# Second-law and third-law enthalpies of NaCl sublimation

## Problem

I want the standard enthalpy $\Delta H_r$ of NaCl(s) → NaCl(g) at $T_r$ = 298.15 K from $N=5$ readings of the monomer partial pressure $p$. The gas is ideal, the standard pressure is $p^\circ$ = 100000 Pa, and $K=p/p^\circ$. The temperatures carry no error. The errors $e_i$ of $\ln K_i$ are independent, with mean zero and standard deviation $s$ = 0.02. The readings are synthetic; I keep their recipe for a check at the end.

| $T_i$ (K) | $\ln K_i$ | $p_i$ (Pa) |
|---|---|---|
| 800 | -15.8088 | 0.0136 |
| 850 | -13.8713 | 0.0946 |
| 900 | -12.0684 | 0.574 |
| 950 | -10.5143 | 2.71 |
| 1000 | -9.1406 | 10.7 |

**Solid.** I take a harmonic rock-salt crystal with three Debye acoustic branches and three dispersionless optical branches, two transverse and one longitudinal, and I omit its $pV$ term. I use these compiled values at all temperatures:

- lattice constant $a$ = 5.64 Å (300 K; Wikipedia);
- $C_{11}$ = 49.5 GPa, $C_{12}$ = 13.11 GPa, $C_{44}$ = 12.66 GPa (300 K; X. Wang et al. 2016);
- $\tilde\nu_{\rm TO}$ = 172.453 cm⁻¹, $\tilde\nu_{\rm LO}$ = 264.516 cm⁻¹ (arXiv:2311.05107).

**Gas.** I take a classical rigid rotor and a quantum harmonic oscillator in one nondegenerate electronic state, with an assumed bond length $r$ = 2.4 Å and an assumed wavenumber $\tilde\nu_v$ = 360 cm⁻¹. The atomic masses are 22.99 amu and 35.45 amu. All results belong to this model.

I am to find (a) the third-law enthalpy and its error, (b) the second-law enthalpy and the ratio of the two standard errors, and (c) the meaning of any drift with temperature, and which enthalpy to report.

## Solution

### One enthalpy from each reading

For each phase I define the molar Gibbs energy function

$$\Phi(T)=-\frac{G^\circ(T)-H^\circ(T_r)}{T},$$

and $\Delta$ means gas minus solid. Then $\Delta G^\circ=\Delta H_r-T\Delta\Phi$. At equilibrium $\Delta G^\circ=-RT\ln K$, so each reading gives its own estimate of $\Delta H_r$:

$$H_i=T_i\,[\Delta\Phi(T_i)-R\ln K_i].\tag{1}$$

### The Gibbs energy functions

I measure the energies of each phase from its ground level $E_0$, zero-point energy included, and write $G^\circ-E_0=-RT\ln q$. The Gibbs–Helmholtz relation gives $H^\circ-E_0=RT^2\,d\ln q/dT$, whose value at $T_r$ I call $L$. The ground level cancels from $\Phi$:

$$\Delta\Phi=R(\ln q_g-\ln q_s)+\frac{L_g-L_s}{T}.$$

An oscillator with $\theta=2\pi\hbar c\tilde\nu/k_B$ contributes $\ell(\theta/T)$ to $\ln q$, where $\ell(u)=-\ln(1-e^{-u})$. With molecular mass $M$, reduced mass $\mu$ and $\theta_{\rm rot}=\hbar^2/(2\mu r^2k_B)$,

$$\ln q_g=\ln\left[\frac{k_BT}{p^\circ}\left(\frac{Mk_BT}{2\pi\hbar^2}\right)^{3/2}\frac{T}{\theta_{\rm rot}}\right]+\ell(\theta_v/T),$$

$$\ln q_s=9\int_0^1 z^2\,\ell(z\theta_D/T)\,dz+2\ell(\theta_{\rm TO}/T)+\ell(\theta_{\rm LO}/T).$$

Differentiating, with $b(\theta)=\theta/(e^{\theta/T_r}-1)$, I get

$$\frac{L_g}{R}=\frac72T_r+b(\theta_v),\qquad \frac{L_s}{R}=9\int_0^1z^2\,b(z\theta_D)\,dz+2b(\theta_{\rm TO})+b(\theta_{\rm LO}).$$

The cubic cell holds four formula units, so $n=4/a^3$ and $\rho=nM$. I define the sound speeds by the Voigt averages,

$$v_l^2=\frac{3C_{11}+2C_{12}+4C_{44}}{5\rho},\qquad v_t^2=\frac{C_{11}-C_{12}+3C_{44}}{5\rho}.$$

With $3/v^3=1/v_l^3+2/v_t^3$, a count of three acoustic modes per formula unit gives $\theta_D=\hbar v(6\pi^2n)^{1/3}/k_B$.

For the solid I find $v$ = 2912 m/s, $\theta_D$ = 244.0 K, $\theta_{\rm TO}$ = 248.1 K, $\theta_{\rm LO}$ = 380.6 K and $L_s$ = 9.804 kJ/mol. For the gas, $\theta_{\rm rot}$ = 0.3019 K, $\theta_v$ = 518.0 K and $L_g$ = 9.596 kJ/mol. Equation (1) then gives:

| $T_i$ (K) | $\ln q_g$ | $\ln q_s$ | $\Delta\Phi$ (J/(mol K)) | $H_i$ (kJ/mol) |
|---|---|---|---|---|
| 800 | 27.785 | 8.513 | 159.98 | 233.13 |
| 850 | 28.041 | 8.827 | 159.51 | 233.61 |
| 900 | 28.283 | 9.126 | 159.05 | 233.45 |
| 950 | 28.512 | 9.411 | 158.60 | 233.72 |
| 1000 | 28.731 | 9.683 | 158.17 | 234.17 |

### How errors enter

Since $d(T\Phi)/dT=S^\circ$, the error of $T\Delta\Phi$ changes with temperature at a rate equal to the error of $\Delta S^\circ$. By (1), this is the slope with which the $H_i$ drift. Integrating the heat capacity from $T_r$ gives

$$\Delta\Phi(T)=\Delta S^\circ(T_r)+\int_{T_r}^{T}\Delta C_p^\circ(T')\left(\frac1{T'}-\frac1T\right)dT'.$$

I take the heat capacities as correct and allow an entropy error $\delta$, calculated minus true. It shifts $\Delta\Phi$ by the constant $\delta$, so

$$H_i=\Delta H_r+\delta\,T_i-RT_ie_i.\tag{2}$$

### (a) Third law

The third-law estimate trusts the absolute entropies and averages the $H_i$. Their variances are $(RsT_i)^2$, so I use the inverse-variance weights $w_i=T_i^{-2}/\sum_jT_j^{-2}$ and define

$$\bar T=\sum_i w_iT_i,\qquad \sigma_T^2=\sum_i w_i(T_i-\bar T)^2,\qquad T_{\rm rms}^2=\sum_i w_iT_i^2=\bar T^2+\sigma_T^2 .$$

Because $T_{\rm rms}^2=N/\sum_jT_j^{-2}$, the product $w_i\operatorname{Var}H_i=(RsT_{\rm rms})^2/N$ is the same for every point. For any fixed coefficients $\alpha_i$ and $\beta_i$, independence then gives

$$\operatorname{Cov}\Big(\sum_i w_i\alpha_iH_i,\ \sum_i w_i\beta_iH_i\Big)=\frac{(RsT_{\rm rms})^2}{N}\sum_i w_i\alpha_i\beta_i.\tag{3}$$

For $H_{\rm III}=\sum_i w_iH_i$, equation (2) gives the expectation, and (3) with $\alpha_i=\beta_i=1$ gives the standard error:

$$\langle H_{\rm III}\rangle=\Delta H_r+\bar T\delta,\qquad \sigma_{\rm III}=\frac{RsT_{\rm rms}}{\sqrt N}.$$

Here $\bar T$ = 888.9 K, $\sigma_T$ = 70.3 K and $T_{\rm rms}$ = 891.6 K. I obtain $H_{\rm III}$ = **233.57 kJ/mol**, with

$\sigma_{\rm III}$ = 8.314 J/(mol K) × 0.02 × 891.6 K / $\sqrt5$ = 66.3 J/mol.

The bias $\bar T\delta$ comes on top of this, and repeating the readings does not reduce it.

### (b) Second law

The second-law estimate is the slope of $y_i=\Delta\Phi(T_i)-R\ln K_i$ against $1/T_i$, with a free intercept $D$ that absorbs $\delta$. The $y_i$ have equal variances, so I minimise

$$\sum_i\left(y_i-\frac{H_{\rm II}}{T_i}-D\right)^2=\sum_i\frac{(H_i-H_{\rm II}-DT_i)^2}{T_i^2}.$$

The right side is a straight-line fit of $H_i$ against $T_i$ with weights proportional to $w_i$. Thus $D$ is also the drift slope, and $H_{\rm II}$ is that line's value at $T=0$. Setting both derivatives to zero gives

$$D=\frac{\sum_i w_i(T_i-\bar T)H_i}{\sigma_T^2},\qquad H_{\rm II}=H_{\rm III}-\bar TD.\tag{4}$$

Inserting (2), I find $\langle D\rangle=\delta$ and $\langle H_{\rm II}\rangle=\Delta H_r$. Equation (3) gives $D$ the standard error $\sigma_D=\sigma_{\rm III}/\sigma_T$. It also shows that $D$ and $H_{\rm III}$ are uncorrelated, because $\sum_i w_i(T_i-\bar T)=0$. Hence $\sigma_{\rm II}^2=\sigma_{\rm III}^2+\bar T^2\sigma_D^2$, and

$$\boxed{\frac{\sigma_{\rm II}}{\sigma_{\rm III}}=\sqrt{1+\frac{\bar T^2}{\sigma_T^2}}=\frac{T_{\rm rms}}{\sigma_T}}$$

The ratio is independent of $s$ and approaches $\bar T/\sigma_T$ for $\sigma_T\ll\bar T$.

The readings give $D$ = 4.29 J/(mol K), so

$H_{\rm II}$ = 233.57 kJ/mol − 888.9 K × 4.29 J/(mol K) = **229.76 kJ/mol**.

The error ratio is **12.68**, against $\bar T/\sigma_T$ = 12.65, and $\sigma_{\rm II}$ = 0.84 kJ/mol.

### (c) The drift and the choice

The mean square errors are $\sigma_{\rm III}^2+\bar T^2\delta^2$ for the third law and $\sigma_{\rm III}^2+\bar T^2\sigma_D^2$ for the second. The third-law value therefore has the smaller one when $|\delta|<\sigma_D$, where

$\sigma_D$ = (66.3 J/mol)/(70.3 K) = 0.94 J/(mol K).

My estimate $D$ of $\delta$ is more than four times $\sigma_D$, so I report the second-law value, $\Delta H_r$ = **(229.8 ± 0.8) kJ/mol**, with one standard error. By (4), correcting the third-law value for its own drift returns this same number.

The plot below shows the five $H_i$ and the fitted line $H_{\rm II}+DT$, with curves one standard error $\sigma=[\sigma_{\rm III}^2+(T-\bar T)^2\sigma_D^2]^{1/2}$ above and below it for $s$ = 0.02. The third-law value is the height of the line at $\bar T$ = 888.9 K, where $\sigma$ is smallest, and the second-law value is its intercept at $T=0$. The long extrapolation widens the error from 0.066 to 0.84 kJ/mol, but it removes a much larger drift of $\bar TD$ = 3.8 kJ/mol.

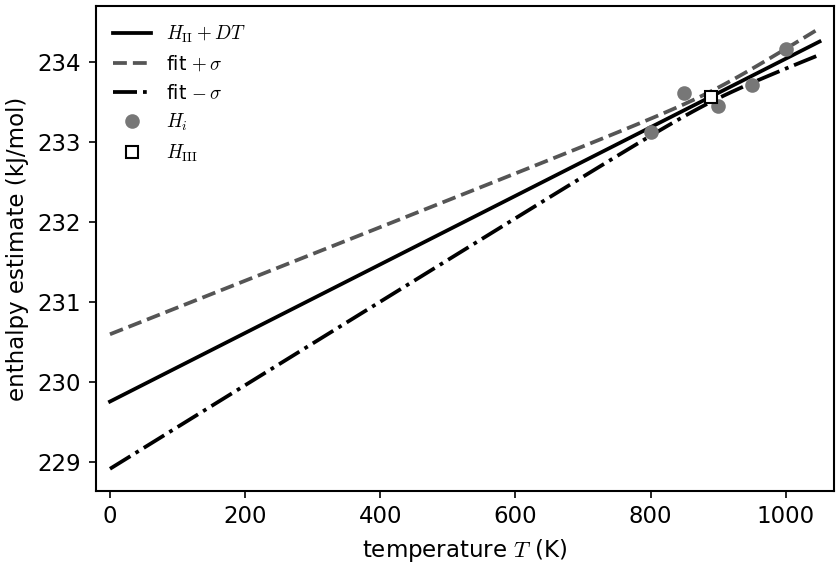

With correctly calibrated pressures, the positive drift means that the calculated sublimation entropy is too high. If every pressure is instead read as $f$ times its true value, (1) gains the term $-RT_i\ln f$, and $\delta$ in (2) becomes $\delta-R\ln f$. The drift cannot separate these causes: $f=e^{-D/R}$ = 0.60 would account for it with no entropy error. Neither cause biases $H_{\rm II}$.

### Check against the recipe

I made the readings from $\ln K_i=(\Delta\Phi-\delta)/R-\Delta H_r/(RT_i)+e_i$, with an assumed $\Delta H_r$ = 230 kJ/mol and an assumed $\delta$ = 4 J/(mol K). The chosen errors $e_i$ were 0.01, −0.03, 0.02, 0.01 and −0.02.

Both $H_{\rm II}$ and $D$ lie within one standard error of these inputs. The third-law value is too high by 3.57 kJ/mol, or 54 times its standard error, and the bias $\bar T\delta$ accounts for 3.56 kJ/mol of that excess.